COUPLED INTERSTITIAL–VACANCY RELAXATION LENGTH

1. Statement

Let x be the depth below the front surface of a crystal. Self-interstitials (I) and vacancies (V) have concentrations C_I and C_V, diffusivities D_I and D_V, and thermal equilibrium concentrations C_I* and C_V*. All four material quantities are positive and uniform. Pairs annihilate at the net rate k(C_I C_V − C_I*C_V*) per unit volume, where k is the bimolecular recombination coefficient, a volume per unit time. The excesses are

u = C_I − C_I*,  v = C_V − C_V*.

In the steady state, to first order in u and v, the net annihilation rate r consists of exponentials in depth with the length L given by

1/L² = k(C_V*/D_I + C_I*/D_V),  (1)

while one combination of the excesses is linear in depth:

D_I u − D_V v = a + bx.  (2)

With S = D_I C_I* + D_V C_V*, the complete solution is

r = A exp(−x/L) + B exp(x/L),
u = [D_V r/k + C_I*(a + bx)]/S,
v = [D_I r/k − C_V*(a + bx)]/S.  (3)

The values of u and v at both surfaces fix the constants A, B, a and b.

Three consequences can be read from these formulas.

First, the purely decaying mode has B = a = b = 0. It therefore obeys D_I u = D_V v, and its two excesses have the same sign.

Second, where r = 0, equation (3) gives u/C_I* = −v/C_V*. Annihilation thus restores the product C_I C_V to its equilibrium value to first order, and leaves in place the part of the excesses that is linear in depth.

Third, define L_I² = D_I/(kC_V*) and L_V² = D_V/(kC_I*). The first is the squared decay length of interstitials when v is held at zero, the second that of vacancies when u is held at zero. Equation (1) becomes 1/L² = 1/L_I² + 1/L_V², so L is shorter than either length.

2. Application to a model wafer

The model wafer represents intrinsic float-zone silicon under weak oxidation at 1100 °C. Its parameters are assumed as follows:

D_I = 5 × 10⁻⁶ cm²/s
D_V = 10⁻⁶ cm²/s
C_I* = 2 × 10¹³ cm⁻³
C_V* = 4 × 10¹³ cm⁻³
k = 4 × 10⁻¹² cm³/s
thickness W = 0.5 mm

The results below belong to this model. Equation (1) gives

L = 945 nm,

compared with L_I = 1770 nm and L_V = 1120 nm.

Oxidation is represented by an assumed relative interstitial excess s = 0.02 at x = 0, so that u(0) = u₀ = sC_I*. The other surface conditions are also assumed: v(0) = 0 and u(W) = v(W) = 0.

By (2), the linear combination has the value D_I u₀ at the front and zero at the back. The rate r has the value kC_V*u₀ at the front and zero at the back. Hence

D_I u − D_V v = D_I u₀(1 − x/W),
r = kC_V*u₀ E(x),  E(x) = sinh[(W − x)/L]/sinh(W/L).

Insertion in (3) gives

u = u₀[D_I C_I*(1 − x/W) + D_V C_V*E(x)]/S,
v = D_I C_V*u₀[E(x) − (1 − x/W)]/S.  (4)

The relative excesses in the model wafer are:

x = 0: u/C_I* = 0.02, v/C_V* = 0
x = L: u/C_I* = 0.0164, v/C_V* = −0.00900
x = 5L: u/C_I* = 0.0142, v/C_V* = −0.0141
x = W/2: u/C_I* = 0.00714, v/C_V* = −0.00714

The sum of the two relative excesses is sE(x). At x = 5L it has fallen to the fraction 0.00674 of its surface value. The interstitial excess itself persists to the middle of the wafer, accompanied by a vacancy deficit of nearly equal relative size.

The relative excesses u/C_I* and v/C_V* are compared with their sum sE(x) near the front surface of the model wafer, for s = 0.02 and the other parameters as listed above. The sum dies out within a few lengths L, while the two excesses level off at nearly opposite values and hardly change over the rest of the depth shown.

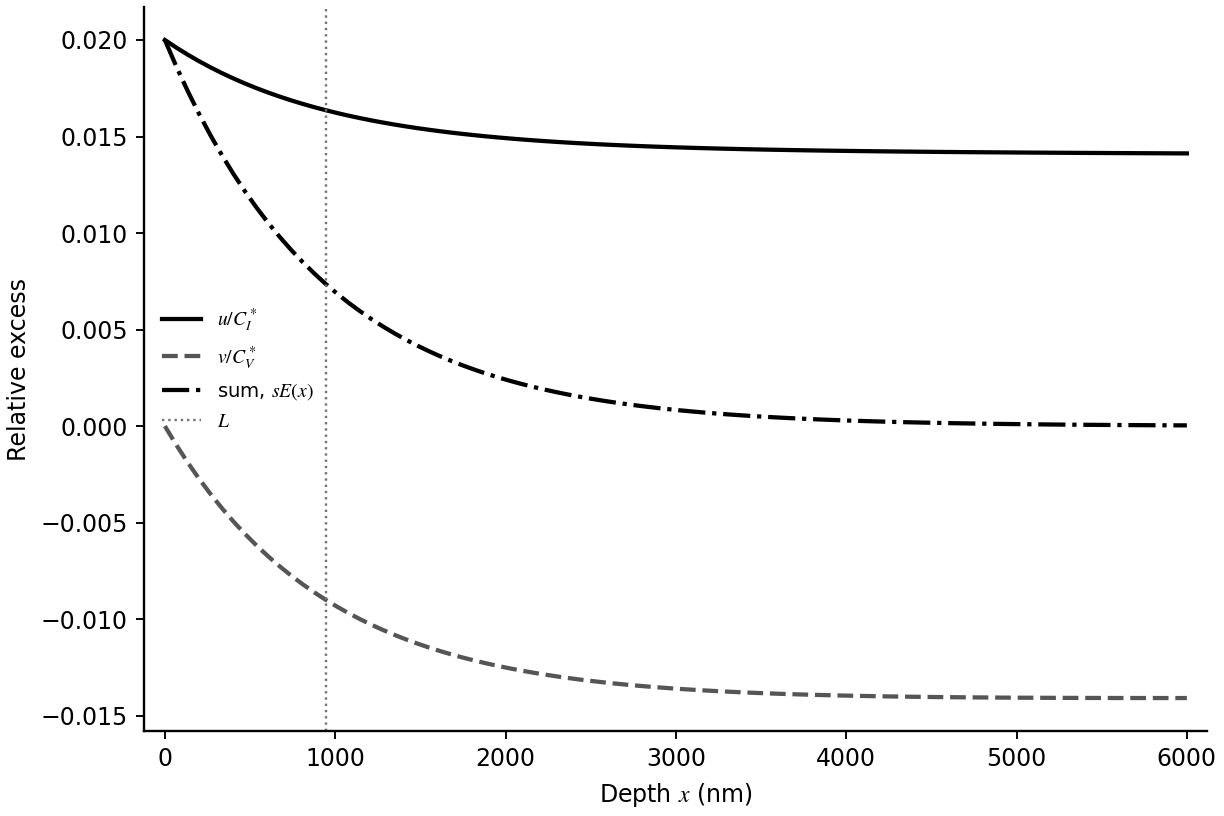

The net number of pairs annihilated per unit area and time is the integral of r over the thickness:

N = kC_V*u₀L tanh(W/2L) = 6.05 × 10⁹ cm⁻² s⁻¹.

3. First derivation: elimination in the diffusion equations

Fick's law gives the fluxes J_I = −D_I dC_I/dx and J_V = −D_V dC_V/dx. In the steady state the divergence of each flux equals minus the net annihilation rate. Therefore

D_I d²C_I/dx² = k(C_I C_V − C_I*C_V*),
D_V d²C_V/dx² = k(C_I C_V − C_I*C_V*).

Insert C_I = C_I* + u and C_V = C_V* + v. The product difference becomes

C_I C_V − C_I*C_V* = C_V*u + C_I*v + uv.

The term uv is of second order in the excesses. To first order,

r = k(C_V*u + C_I*v),  (5)
D_I u″ = r,  D_V v″ = r,  (6)

where a prime denotes differentiation with respect to x.

Subtraction of the two equations in (6) removes r:

(D_I u − D_V v)″ = 0.

Two integrations give (2).

For the second combination, differentiate (5) twice and replace u″ and v″ by means of (6):

r″ = k(C_V*u″ + C_I*v″)
= k(C_V*/D_I + C_I*/D_V) r.

The coefficient of r is positive. Calling it 1/L² gives (1), and the solutions of r″ = r/L² are exp(−x/L) and exp(x/L).

It remains to recover u and v. Equations (2) and (5) are two linear equations for them:

C_V*u + C_I*v = r/k,
D_I u − D_V v = a + bx.

Multiply the first by D_V and the second by C_I*, then add. The terms in v cancel, leaving Su = D_V r/k + C_I*(a + bx). Multiply the first by D_I and the second by C_V*, then subtract. The terms in u cancel, leaving Sv = D_I r/k − C_V*(a + bx). Since S is positive, division by S gives (3).

Conversely, the second derivative of u in (3) is D_V r/(kSL²). Equation (1) can be written 1/L² = kS/(D_I D_V), so D_I u″ = r. The same step gives D_V v″ = r. Every choice of A, B, a and b therefore solves (6), and the derivation shows that every solution has this form.

4. Second derivation: minimum dissipation

This route takes the fluxes as unknowns and finds them by minimising a dissipated power.

Forces and resistances

Let T be the absolute temperature and k_B the Boltzmann constant. For dilute, ideal defects the chemical potentials measured from equilibrium are

φ_I = k_B T ln(C_I/C_I*),  φ_V = k_B T ln(C_V/C_V*).

To first order, φ_I = k_B T u/C_I* and φ_V = k_B T v/C_V*. The diffusive fluxes are then

J_I = −(D_I C_I*/k_B T) φ_I′,
J_V = −(D_V C_V*/k_B T) φ_V′.

Annihilation of one pair releases the free energy φ_I + φ_V. The rate law reads kC_I*C_V*{exp[(φ_I + φ_V)/k_B T] − 1}, which to first order is

r = (kC_I*C_V*/k_B T)(φ_I + φ_V).

Each process is thus linear in its own driving force. Multiplying each flux or rate by its force and adding gives the dissipated power per unit area:

P = k_B T ∫ [J_I²/(D_I C_I*) + J_V²/(D_V C_V*) + r²/(kC_I*C_V*)] dx,  (7)

with the integral taken from 0 to W.

The minimum principle

Conservation requires J_I′ = −r and J_V′ = −r. The difference G = J_I − J_V is therefore constant. Compare the true fluxes with others that obey conservation and have the same values at both surfaces. The end values fix G, so both fluxes must change by the same function j(x), with j(0) = j(W) = 0. The rate r changes by −j′.

By the linear laws for J_I, J_V and r above, the first-order change of P is

δP = 2∫ [−φ_I′j − φ_V′j − (φ_I + φ_V)j′] dx
= −2∫ [(φ_I + φ_V)j]′ dx = 0,

because j vanishes at both ends. The second-order part of the change is a sum of squares with positive coefficients. The true fluxes therefore minimise P for given end fluxes.

The length

Write J_V = J, J_I = J + G and r = −J′. Then

P/(k_B T) = ∫ [(J + G)²/(D_I C_I*) + J²/(D_V C_V*) + (J′)²/(kC_I*C_V*)] dx.

The Euler–Lagrange equation for J is

J″/(kC_I*C_V*) = (J + G)/(D_I C_I*) + J/(D_V C_V*).

Multiplication by kC_I*C_V* gives

J″ = k(C_V*/D_I + C_I*/D_V) J + kC_V*G/D_I.

The coefficient of J is 1/L² as stated in (1). A constant particular solution is J = −G D_V C_V*/S, and the remaining part of J is a combination of exp(−x/L) and exp(x/L). Since r = −J′, the constant drops out and r contains the two exponentials alone.

The constancy of G supplies the other half of the result. To first order J_I = −D_I u′ and J_V = −D_V v′, so

(D_I u − D_V v)′ = −G.

Integration gives (2) with b = −G. The slope of the linear combination is thus minus the difference between the interstitial and vacancy fluxes.

5. What each route assumes

Both routes assume:

• a steady state in one dimension, with surfaces at fixed positions;
• uniform D_I, D_V, C_I*, C_V* and k;
• pair annihilation and its reverse, pair generation, as the sole reactions in the bulk;
• Fick's law and the mass-action rate law;
• excesses small enough to be treated to first order.

The first route needs no chemical potentials, no temperature and no surface conditions to obtain (1) and (2).

The second route further assumes a uniform temperature and dilute, ideal defects, so that the chemical potentials have the logarithmic form used in section 4. Its minimum principle compares fluxes with prescribed end values. These values set G and the amplitudes of the exponentials, while L contains neither.